# Do the new boundaries matter when a copper–gallium joint ages?

A layer of intermetallic compound growing between a copper pad and liquid gallium changes the thermal resistance of the joint in two ways. It replaces some of each metal by a third material, and it replaces one boundary by two. The square-root ageing law counts the first change and assumes that the second is zero. We will locate that assumption, drop it, and calculate the missing term. At each prompt, write down your answer before reading on.

## 1. The ageing law

The subscripts $c$, $i$ and $s$ denote the copper pad, the intermetallic compound and the solder, which here is liquid gallium. The premises are these:

- Heat flows steadily along $z$, from pad to liquid, through flat layers. Every resistance is per unit area: a temperature drop divided by the heat flux $j$.
- The liquid is at rest. Temperature differences are small compared with the ageing temperature $T_0$, and the conductivities $k_c$, $k_i$, $k_s$ are constants.
- The compound forms a continuous, void-free layer of thickness $x$ on one pad and does not dissolve. The opposite wall is inert, and its boundary resistance does not change.
- No liquid enters or leaves, and the total thickness of the joint is free to follow the change in volume.
- Growth is controlled by quasi-steady diffusion through the layer, with fixed compositions at its two faces.

A fixed composition difference across a thickness $x$ drives a flux of atoms proportional to $1/x$. Defining the growth constant $K$ by $dx/dt=K/(2x)$ and starting from $x=0$ gives

$$x=\sqrt{Kt}.$$

Each unit of compound thickness consumes a thickness $s$ of liquid and a thickness $c$ of pad. We assume the composition CuGa₂. With molar volumes $V_c$ and $V_s$ for the metals and $V_i$ per mole of formula units for the compound,

$$s=\frac{2V_s}{V_i},\qquad c=\frac{V_c}{V_i}.$$

> **Predict.** A new layer has appeared in the heat path. Must the resistance rise?

It need not, because the consumed metals take their resistance with them. Adding $x/k_i$ and subtracting $sx/k_s$ and $cx/k_c$ gives the ageing law,

$$\Delta R_0=B\sqrt{Kt},\qquad B=\frac1{k_i}-\frac{s}{k_s}-\frac{c}{k_c}.\tag{1}$$

Define the break-even conductivity $k_0=(s/k_s+c/k_c)^{-1}$, so that $B=1/k_i-1/k_0$. According to (1), the resistance rises for $k_i<k_0$ and falls for $k_i>k_0$.

## 2. Where the assumption enters

Let $r_{12}$ be the temperature jump at the boundary between materials 1 and 2, divided by $j$. With initial thicknesses $L_c$ and $L_s$, the fresh joint has

$$R(0)=\frac{L_c}{k_c}+r_{cs}+\frac{L_s}{k_s},$$

and the aged joint has

$$R(t)=\frac{L_c-cx}{k_c}+r_{ci}+\frac{x}{k_i}+r_{is}+\frac{L_s-sx}{k_s}.$$

> **Predict.** Does equation (1) require each boundary resistance to vanish?

Subtract the two expressions:

$$\Delta R=B\sqrt{Kt}+\Delta r,\qquad \Delta r=r_{ci}+r_{is}-r_{cs}.\tag{2}$$

The assumption behind (1) is $\Delta r=0$: the two new boundaries together must resist as much as the one they replace. If the boundaries keep their character as they move, $\Delta r$ is a constant. Its sign and size require a model of how heat crosses a boundary.

## 3. Heat as two streams of electrons

Model all three materials as degenerate free-electron metals in which the electrons carry all the heat. An electron density $n$ gives the Fermi wave number $q_F=(3\pi^2n)^{1/3}$. We work to lowest order in $k_BT_0/E_F$, where $E_F$ is the Fermi energy, and we add fluxes without interference.

Divide the electrons into a stream moving towards $+z$ and a stream moving towards $-z$. Assume that each has a Fermi distribution $f$ over its half of the directions, with its own temperature, $T^+$ or $T^-$. Measuring the energy $E$ from the chemical potential $\mu$ and counting both spins, the forward stream carries

$$j^+=2\int_{q_z>0}\frac{d^3q}{(2\pi)^3}\,v_z(E-\mu)f=\frac1{4\pi^2\hbar}\int q^2(E-\mu)f\,dE.$$

The second form uses $v_z\,dq_z=dE/\hbar$ and the area $\pi q^2$ of the disc of transverse wave vectors available at energy $E$.

Put $u=(E-\mu)/k_BT_0$. Then $\partial f/\partial T=u/[4T_0\cosh^2(u/2)]$, which confines the response to energies near $E_F$, so we set $q=q_F$. The change in the stream's heat flux per kelvin is

$$G=\frac{q_F^2k_B^2T_0}{4\pi^2\hbar}\int_{-\infty}^{\infty}\frac{u^2\,du}{4\cosh^2(u/2)}=\frac{q_F^2k_B^2T_0}{12\hbar},\tag{3}$$

because the integral equals $\pi^2/3$. The corresponding integral for the particle flux is odd in $u$, so at this order a temperature difference between the streams carries no charge.

Each stream occupies half of the directions, so the local temperature $T$ is their mean:

$$j=G(T^+-T^-),\qquad T=\frac{T^++T^-}{2},\qquad T^\pm=T\pm\frac{j}{2G}.\tag{4}$$

In the bulk, let scattering exchange a fraction $dz/\lambda$ of the two streams in a distance $dz$. This defines the backscattering length $\lambda$ and gives

$$\frac{dT^+}{dz}=\frac{dT^-}{dz}=-\frac{T^+-T^-}{\lambda}.$$

Together with (4), this is Fourier's law, $j=-k\,dT/dz$, with $k=G\lambda$. The bulk terms of (2) therefore keep their form, provided that the boundary jumps are measured in the same local temperature $T$.

## 4. The resistance of one boundary

Place material 1 on the left and material 2 on the right. Electrons cross elastically, with energy-independent probabilities $\tau_{12}$ from the left and $\tau_{21}$ from the right. In equilibrium the two crossing fluxes cancel at each energy. The arriving fluxes are proportional to $q_F^2$, and so is $G$, which gives

$$G_1\tau_{12}=G_2\tau_{21}\equiv g.$$

Out of equilibrium, the net heat flux is set by the two streams that arrive at the boundary:

$$j=g\,(T_1^+-T_2^-).$$

> **Predict.** Is the boundary resistance $1/g$? Try your answer on an imaginary plane inside a uniform metal.

At such a plane every electron passes, so $g=G$. Yet the temperature has no jump there, so the resistance cannot be $1/g$. The difference $T_1^+-T_2^-$ refers to streams, and we need local temperatures. Substituting $T_1^+=T_1+j/(2G_1)$ and $T_2^-=T_2-j/(2G_2)$ from (4) gives

$$r_{12}=\frac{T_1-T_2}{j}=\frac1g-\frac1{2G_1}-\frac1{2G_2},\tag{5}$$

which does vanish at the imaginary plane.

For the three boundaries of the joint, assume fully diffuse scattering: an electron that reaches a boundary loses all memory of the side it came from. Its probability of leaving into material 2 is then the same for either origin, so $\tau_{12}=1-\tau_{21}$. Combining this with the equilibrium condition gives

$$\tau_{12}=\frac{G_2}{G_1+G_2},\qquad \frac1g=\frac1{G_1}+\frac1{G_2},$$

and (5) becomes

$$r_{12}=\frac1{2G_1}+\frac1{2G_2}.\tag{6}$$

## 5. The correction

> **Predict.** Insert (6) into $\Delta r$. Which of the three materials remain in the answer?

In (6), each material contributes $1/(2G)$ for each face it presents. The copper and the gallium each present one face here, both before and after the reaction, so their contributions cancel. The compound presents two new faces. Hence $\Delta r=1/G_i$, and

$$\boxed{\;\Delta R=\sqrt{Kt}\left(\frac1{k_i}-\frac{s}{k_s}-\frac{c}{k_c}\right)+\frac{12\hbar}{k_B^2T_0\,(3\pi^2n_i)^{2/3}}\;}\tag{7}$$

The correction is positive and independent of age. At a given temperature it is fixed by the electron density $n_i$ of the compound. Since $1/G_i=\lambda_i/k_i$, it equals the resistance of one extra backscattering length of compound.

Equation (7) rests on the premises of sections 1, 3 and 4. We take the layer to be much thicker than the Fermi wavelength $2\pi/q_F$ as our condition for adding fluxes without interference, so (7) is not a statement about $t=0$. Neither metal may be used up: $sx<L_s$ and $cx<L_c$.

The size of the correction relative to the ageing law is

$$\varepsilon=\frac{\Delta r}{\lvert\Delta R_0\rvert}=\frac{x_*}{\sqrt{Kt}},\qquad x_*=\frac1{G_i\lvert B\rvert}.\tag{8}$$

At $x=x_*$ the two terms of (7) are equal if $B>0$ and cancel if $B<0$.

## 6. Its size in a model copper–gallium joint

Take $T_0$ = 350 K. All the material parameters and thicknesses that follow are assumed, so the results belong to the model.

| Assumed parameter | Pad | Compound | Liquid |
|---|---|---|---|
| Molar volume (cm³/mol) | 7 | 28 | 11.5 |
| Free electrons per formula unit | 1 | 7 | 3 |
| Conductivity (W/(m K)) | 400 | varied | 30 |
| Initial thickness (µm) | 100 | 0 | 50 |

These give $s$ = 0.821, $c$ = 0.250 and $k_0$ = 35.7 W/(m K).

Assume also $K$ = 10⁻¹⁶ m²/s. The layer is then 1 µm thick at $t_1$ = 10⁴ s and 10 µm thick at $t_2$ = 10⁶ s. By $t_2$ it has consumed 8.21 µm of liquid and 2.50 µm of pad, so both metals remain. At $t_1$ it is already more than a thousand times thicker than its Fermi wavelength of 0.382 nm. The largest value of $k_BT_0/E_F$ is that of the pad, 0.0042.

Equation (3) gives $G_c$ = 9.83 × 10⁹, $G_i$ = 1.43 × 10¹⁰ and $G_s$ = 1.47 × 10¹⁰ W/(m² K). The correction is therefore

**$\Delta r$ = 7.00 × 10⁻¹¹ m² K/W.**

> **Predict.** Compare assumed compound conductivities of 20, 35 and 100 W/(m K) at the same electron density. For which is the relative correction largest?

The correction is the same in all three cases, so the answer is the case with the smallest $\lvert B\rvert$. That is the middle one, which lies near $k_0$.

| $k_i$ (W/(m K)) | 20 | 35 | 100 |
|---|---|---|---|
| $\lambda_i$ (nm) | 1.40 | 2.45 | 7.00 |
| $\Delta R_0$ at $t_1$ (m² K/W) | 2.20 × 10⁻⁸ | 5.65 × 10⁻¹⁰ | −1.80 × 10⁻⁸ |
| $x_*$ (nm) | 3.18 | 124 | 3.89 |
| $\varepsilon$ at $t_1$ (%) | 0.318 | 12.4 | 0.389 |
| $\varepsilon$ at $t_2$ (%) | 0.0318 | 1.24 | 0.0389 |

For the lowest and highest conductivities the correction is below one percent at both ages. For the middle one it exceeds a tenth at $t_1$, because the bulk terms nearly cancel.

By (8), the correction exceeds the ageing term when $\lvert 1/k_i-1/k_0\rvert<1/(G_ix)$. With $w=k_0/(G_ix)<1$, this is the window

$$\frac{k_0}{1+w}<k_i<\frac{k_0}{1-w}.$$

At $t_1$ it runs from 35.62 to 35.80 W/(m K), and it narrows as the layer grows.

## 7. If the new boundaries transmit less

Suppose that at each new boundary a fraction $p$ of the arriving electrons scatters diffusely as before, while the rest are reflected. The original copper–gallium boundary stays fully diffuse.

> **Predict.** Do the copper and the gallium still drop out of $\Delta r$?

They do not. At each new boundary $g$ is multiplied by $p$, so (5) gives $r_{12}=(1/p-1/2)(1/G_1+1/G_2)$. The pad and liquid faces now contribute more than they did in the fresh joint, and

$$\Delta r=\frac1{G_i}+\left(\frac1p-1\right)S,\qquad S=\frac1{G_c}+\frac2{G_i}+\frac1{G_s}.\tag{9}$$

In the model, $S$ = 3.10 × 10⁻¹⁰ m² K/W. An assumed $p$ = 0.5 raises the correction to 3.80 × 10⁻¹⁰ m² K/W. For $k_i$ = 20 W/(m K), that is 1.7 % of the ageing term at $t_1$.

When $\lvert B\rvert x>1/G_i$, setting (9) equal to $\lvert B\rvert x$ gives the fraction at which the boundaries matter as much as the bulk:

$$p_*=\frac{S}{S+\lvert B\rvert x-1/G_i}.$$

For the same conductivity and age, $p_*$ = 0.014. The new boundaries would have to transmit about 72 times less than diffuse ones to match the ageing term.

## 8. A last check

> **Predict.** You know $\Delta R$ at ages $t$ and $4t$, both within the range of the premises. Can you find $\Delta r$ without knowing $K$, $B$ or $p$?

You can. In (2), quadrupling the age doubles the bulk term and leaves the boundary term unchanged. Therefore

$$\Delta r=2\,\Delta R(t)-\Delta R(4t),\qquad B\sqrt{Kt}=\Delta R(4t)-\Delta R(t).$$

As a function of $\sqrt t$, the resistance change remains a straight line with the slope $B\sqrt K$ of the ageing law, and the new boundaries move its extrapolated intercept from zero to $\Delta r$.

The ageing law (1) is compared here with the full result (2), plotted against $\sqrt{Kt}$ for the model joint at $T_0$ = 350 K with $k_i$ = 35 W/(m K), where the bulk terms nearly cancel. The three lines are parallel: fully diffuse boundaries raise the line by 7.00 × 10⁻¹¹ m² K/W, and partly reflecting new boundaries with $p$ = 0.5 raise it by 3.80 × 10⁻¹⁰ m² K/W. Each offset stays fixed as the layer grows, so it becomes a smaller share of the resistance change.

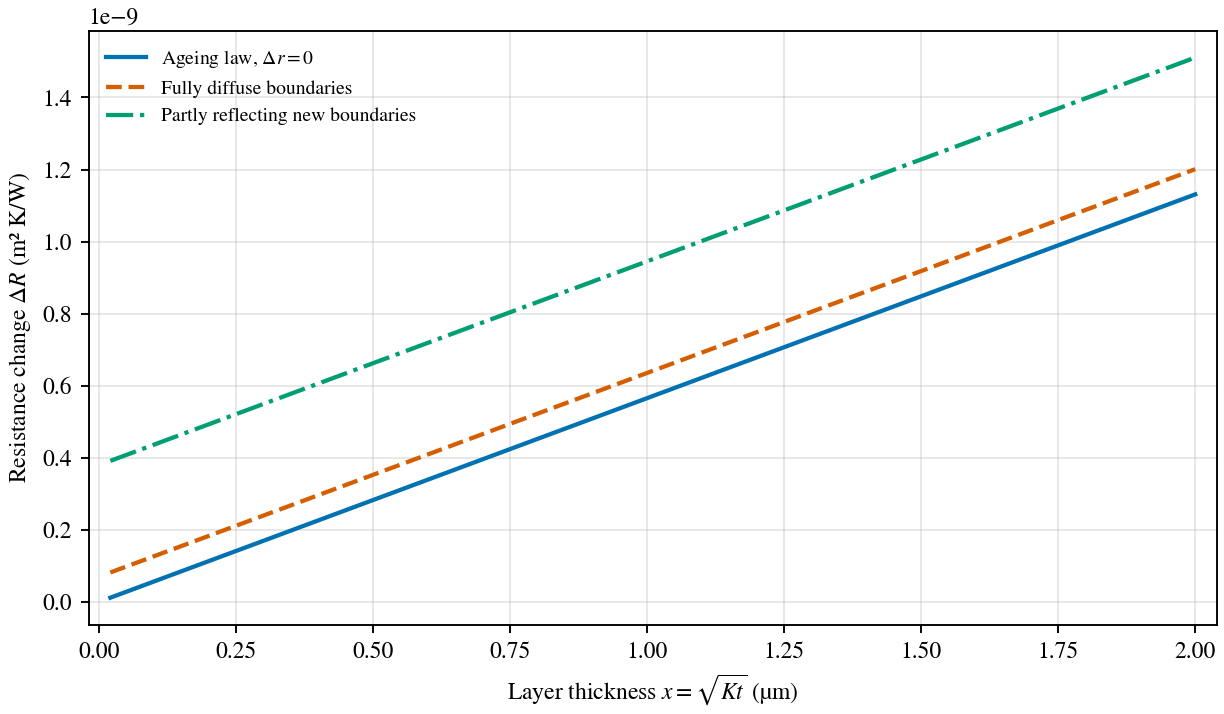

